A model of GaAs, a local empirical pseudopotential without spin–orbit coupling, is solved at the zone-boundary point X by expanding the states in plane waves. The main setting is how many waves to keep. Two pairs of levels, one in the valence band and one in the conduction band, are each split into X1 and X3. The plot follows the splittings $E_{X3}-E_{X1}$ as the basis grows, each divided by its own 92-wave value. That division hides their actual sizes, which are 0.149 hartree for one pair and 0.011 hartree for the other.

**Your task:** decide from the shapes which size belongs to the blue squares and which to the orange circles.

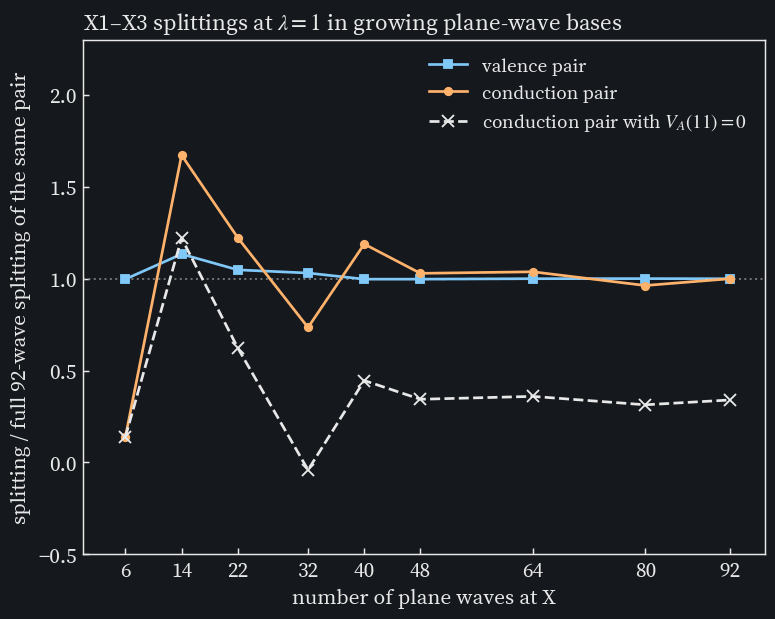

The label $\lambda=1$ means that the difference between the Ga and As potentials is fully switched on. For the white crosses, one small piece of that difference has been removed: $V_A(11)=0.005$ hartree, which acts between plane waves whose wavevectors differ by $G^2=11$, in units of $(2\pi/a)^2$. The crosses are divided by the same number as the circles.

**The line of reasoning**

*1. Use the crosses as a ruler.* At the right edge, removing $V_A(11)$ lowers the conduction splitting by about 0.66 of the orange reference. Try both candidates:

- With 0.011 hartree, the change is $0.66\times0.011\approx0.007$ hartree, close to the size of the form factor removed.
- With 0.149 hartree, it is $0.66\times0.149\approx0.098$ hartree, about twenty times that form factor.

Several waves contribute, so this is not a strict bound, but the first candidate is far more plausible. **Orange is the 0.011 hartree splitting, and blue is the 0.149 hartree one.**

*2. Turn the wobbles back into energies.* At 14 waves, orange stands near 1.67 and blue near 1.13. The errors relative to the 92-wave results are

$$0.67\times0.011\approx0.007,\qquad 0.13\times0.149\approx0.019\ \text{hartree}.$$

The calmer-looking curve has the larger error in energy here. Orange swings so widely because its errors are divided by a small number.

*3. Explain why the curves go up and down.* Adding plane waves to a fixed Hamiltonian can only lower each level of a given symmetry, or leave it where it is. A difference of two levels has no such rule. Where orange climbs, X1 has dropped further than X3; where it falls, X3 has dropped further. Find the one cross below zero: in that truncated basis, without $V_A(11)$, the two levels have even changed order.

This also tells you how to treat the first blue square. It sits almost exactly on the dotted line, yet the next basis moves it away. The errors of its two levels nearly cancel in the difference, so one good value does not show convergence.

*4. Find where a piece of the potential enters.* Look for the basis in which circle and cross coincide. Its waves are $(0,0,\pm1)$ and $(\pm1,\pm1,0)$, in units of $2\pi/a$, and no two of them differ by a vector with $G^2=11$. The next basis adds waves such as $(2,0,1)$, and

$$(2,0,1)-(-1,-1,0)=(3,1,1),\qquad 3^2+1^2+1^2=11.$$

Now $V_A(11)$ has two waves to connect, and the curves separate. The basis size therefore sets more than the numerical precision: it also decides which parts of the potential the calculation can feel.

**Now choose the setting yourself**

Suppose you accept an error of 0.001 hartree. For orange that is a band of about 9% around the dotted line; for blue it is only 0.7%. Find the basis size from which each curve stays inside its band. The two answers are neighbouring marks on the horizontal axis. Asked for the same accuracy in energy, the two pairs need nearly the same basis; asked for the same percentage, the small splitting is much more demanding.